# Does a curved wavefront change the leakage of a Fourier-plane pattern filter?

**Question**

I am modelling the inspection of a display driver array with a pitch $p$ of 5 µm at a wavelength $\lambda$ of 532 nm. Strip stops in the Fourier plane of the collecting lens block the diffraction orders of the array. Each stop is centred on an order and has a half-width $D$ in direction sine. For an illuminated field $\exp(-x^2/w^2)$ I use

$$
\ell_0=\operatorname{erfc}\!\left(\frac{\sqrt2\,\pi wD}{\lambda}\right),\qquad B=\frac{2Dp}{\lambda},
$$

where $\ell_0$ is the fraction of each order that leaks past its stop and $B$ is the blocked fraction of a broad defect signal. With an assumed $w$ of 100 µm and an assumed $D$ of 0.003, I get a leakage of 3.95 × 10⁻⁴ and a blocked fraction of 0.0564.

I took $w$ from the intensity profile on the array and set the phase of the field to zero. Suppose the wavefront there has a radius of curvature $R$, assumed to be 500 mm. Which of the two results changes, and by how much?

---

**Answer**

The leakage changes. In your model it rises by 9.69 % of its flat-phase value, and the first correction accounts for 9.37 %. The blocked fraction stays the same as long as you keep the stops. If you widen them to restore the old leakage, the blocked fraction grows by 0.695 % of its value.

## Where the flat phase enters

Take normal incidence, a scalar field and a thin grating that varies along $x$. The reflected field is then the illuminating field $E(x)$ times a function of period $p$. Expand that function in a Fourier series with coefficients $c_m$. The order $m$ has the far-field amplitude $c_m A(s-m\lambda/p)$, with

$$
A(s)=\int_{-\infty}^{\infty}E(x)\,e^{-2\pi i s x/\lambda}\,dx .
$$

From here on, $s$ is the direction sine measured from the centre of the order. I count power as $|A(s)|^2\,ds$, which takes the obliquity factor as constant across one order, and I extend the tails to infinity. The orders are well separated, so each one is treated by itself.

For your real Gaussian,

$$
|A(s)|^2\propto \exp\!\left(-\frac{2\pi^2w^2s^2}{\lambda^2}\right).
$$

This is a Gaussian of rms width $\sigma_0=\lambda/(2\pi w)$. The order spacing $\lambda/p$ is 126 times this width in your model. The part of the Gaussian with $|s|>D$ is $\ell_0$.

The flat phase enters in the transform, where $E$ is replaced by $|E|$. An intensity profile cannot justify that step, because $|E|^2=\exp(-2x^2/w^2)$ is the same for every phase.

## The leakage with a curved wavefront

With the time factor $e^{-i\omega t}$ and $R>0$ for a diverging wave, the paraxial field on the array is

$$
E(x)=\exp\!\left(-\frac{x^2}{w^2}+\frac{i\pi x^2}{\lambda R}\right)
=\exp\!\left(-\frac{(1-i\kappa)x^2}{w^2}\right),
\qquad \kappa=\frac{\pi w^2}{\lambda R}.
$$

The number $\kappa$ is the phase, in radians, that the curvature adds at $x=w$. The Gaussian integral still applies, because the real part of $1-i\kappa$ is positive:

$$
A(s)=w\sqrt{\frac{\pi}{1-i\kappa}}\;
\exp\!\left(-\frac{\pi^2w^2s^2}{\lambda^2(1-i\kappa)}\right).
$$

Since $\operatorname{Re}\,[1/(1-i\kappa)]=1/(1+\kappa^2)$, the power distribution is

$$
|A(s)|^2=\frac{\pi w^2}{\sqrt{1+\kappa^2}}\,
\exp\!\left(-\frac{2\pi^2w^2s^2}{\lambda^2(1+\kappa^2)}\right).
$$

It remains Gaussian, and its rms width is $\sigma_0\sqrt{1+\kappa^2}$. With the abbreviation $u=\sqrt2\,\pi wD/\lambda$, the leakage becomes

$$
\ell=\operatorname{erfc}\!\left(\frac{u}{\sqrt{1+\kappa^2}}\right).
$$

The order number has dropped out, so every order leaks the same fraction. The sign of $R$ has dropped out as well: a converging and a diverging wave of equal $|R|$ give the same leakage.

There is a ray picture for the broadening. The phase slope at $x$ corresponds to a local direction sine $x/R$. Under the intensity $\exp(-2x^2/w^2)$ the variance of $x$ is $w^2/4$, so these directions have an rms spread of $w/(2R)$. Its ratio to $\sigma_0$ is

$$
\frac{w/(2R)}{\lambda/(2\pi w)}=\frac{\pi w^2}{\lambda R}=\kappa .
$$

Adding the two variances gives $\sigma_0^2(1+\kappa^2)$, in agreement with the transform.

## The first correction

Expand $\ell$ in powers of $\kappa^2$ at fixed $u$. The argument is $u(1-\kappa^2/2+\dots)$, and the derivative of $\operatorname{erfc}u$ is $-2e^{-u^2}/\sqrt\pi$. Hence

$$
\ell=\ell_0+\frac{u\,e^{-u^2}}{\sqrt\pi}\,\kappa^2
\left[1+\frac{\kappa^2}{2}\left(u^2-\frac32\right)+\dots\right].
$$

The first correction is positive. Relative to the leakage itself it is

$$
\frac{\ell-\ell_0}{\ell_0}\approx G(u)\,\kappa^2,\qquad
G(u)=\frac{u\,e^{-u^2}}{\sqrt\pi\,\operatorname{erfc}u}.
$$

The factor $G$ has a simple lower bound. In the integral for $\operatorname{erfc}u$ the variable $t$ runs from $u$ upwards, so $t/u\ge1$ and

$$
\operatorname{erfc}u=\frac{2}{\sqrt\pi}\int_u^\infty e^{-t^2}dt
<\frac{2}{\sqrt\pi}\int_u^\infty\frac{t}{u}\,e^{-t^2}dt
=\frac{e^{-u^2}}{u\sqrt\pi}.
$$

It follows that $G(u)>u^2$. The relative correction therefore exceeds $u^2\kappa^2$, and a small $\kappa^2$ alone does not make it small. You also need $u^2\kappa^2$ to be small, and $u$ is proportional to the stop width.

## Size in your model

Your values give $u$ = 2.51, $\kappa$ = 0.118 and $G$ = 6.72. The flat-phase leakage is 3.95 × 10⁻⁴, the first correction adds 3.71 × 10⁻⁵, and the full expression gives a leakage of 4.34 × 10⁻⁴. The next term of the series is 0.0333 times the first correction.

The table adds two further assumed radii, with $w$ and $D$ unchanged. Both increases are relative to $\ell_0$.

| $R$ (mm) | $\kappa$ | First correction (%) | Full increase (%) |
|---:|---:|---:|---:|
| 1000 | 0.0591 | 2.34 | 2.36 |
| 500 | 0.118 | 9.37 | 9.69 |
| 250 | 0.236 | 37.5 | 42.7 |

Halving $R$ multiplies the first correction by four. In all three rows the full increase is the larger one, in line with the positive sign of the next term for $u^2>3/2$.

The two curves nearly coincide at large $R$ and separate as $R$ decreases, with the full increase rising above the first correction. They show the relative increase in leakage against the radius of curvature, with $w$ = 100 µm, $D$ = 0.003 and $\lambda$ = 532 nm held fixed. On these logarithmic axes the first correction is a straight line, because it varies as $1/R^2$.

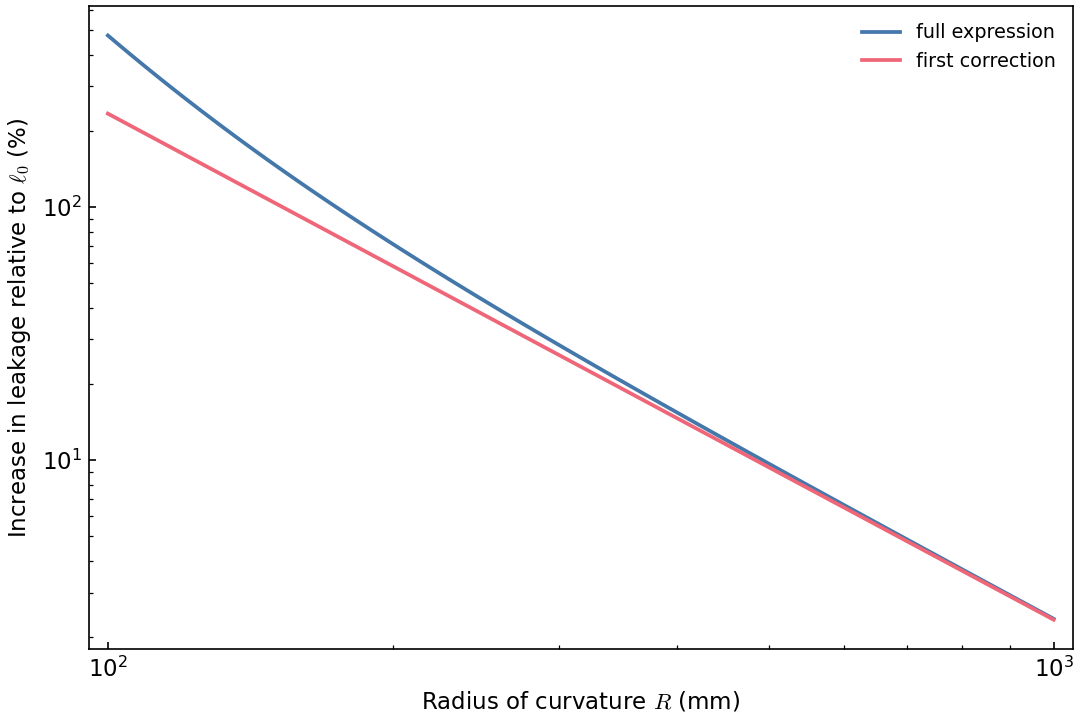

You can turn the first correction into a requirement on the wavefront. For a relative increase of at most $\varepsilon$, to first order,

$$
|R|\ \ge\ \frac{\pi w^2}{\lambda}\sqrt{\frac{G(u)}{\varepsilon}} .
$$

With $\varepsilon$ = 0.01 this asks for a radius of at least 1530 mm. At that radius the full expression gives a relative increase of 0.0100.

## What happens to the defect signal

Model the defect as a point scatterer at $x_0$. Its field is proportional to $E(x_0)\,\delta(x-x_0)$, and its far-field amplitude is proportional to

$$
E(x_0)\,e^{-2\pi i s x_0/\lambda}.
$$

The magnitude does not depend on $s$. This is the broad signal of your second formula. Each interval $\lambda/p$ in direction sine contains one stop of full width $2D$, so over a whole number of intervals the blocked fraction is $2Dp/\lambda$. The curvature changes the phase of $E(x_0)$ and leaves its magnitude alone. Hence $B$ has no correction at fixed $D$.

A correction appears if you hold the leakage fixed instead. To bring $\ell$ back to $\ell_0$, the half-width must grow to $D\sqrt{1+\kappa^2}$, and the blocked fraction becomes

$$
B'=\frac{2Dp}{\lambda}\sqrt{1+\kappa^2}\approx B\left(1+\frac{\kappa^2}{2}\right).
$$

In your model it moves from 0.05639 to 0.05678. The relative growth of the blocked fraction is smaller than the relative rise in leakage that it removes, by a factor of 13.9.

## Is this a focus error?

It is an error in the choice of $w$. Define

$$
w_0=\frac{w}{\sqrt{1+\kappa^2}},\qquad
\ell=\operatorname{erfc}\!\left(\frac{\sqrt2\,\pi w_0D}{\lambda}\right).
$$

Your formula thus keeps its form, with $w_0$ in place of $w$. To see what $w_0$ means, look at the phase of $A(s)$. Apart from a constant, it is $-\pi z s^2/\lambda$ with

$$
z=\frac{R\,\kappa^2}{1+\kappa^2}.
$$

That is the phase which paraxial propagation over a distance $z$ gives to each direction. Removing it leaves a real Gaussian spectrum, which belongs to a flat-phase field of radius $w_0$. So $w_0$ is the waist radius of the illuminating beam, and the array sits a distance $z$ behind the waist.

In your model the waist radius is 99.3 µm and the distance is 6.88 mm. The waist is smaller than the spot by 0.690 %, and this small difference produces the rise in leakage of 9.69 %, because, to first order, a small relative decrease of the argument $u$ raises $\operatorname{erfc}u$ by $2G(u)$ = 13.4 times as much, relative to its value.

Propagation changes the phases of the directions and leaves $|A(s)|$ alone. If you move the array along the axis of a given Gaussian beam, $w$ and $R$ both change, but $w_0$ and the leakage do not. Refocusing the array therefore does not lower the leakage. It makes the measured spot radius equal to the waist radius, which is the value that belongs in your formula.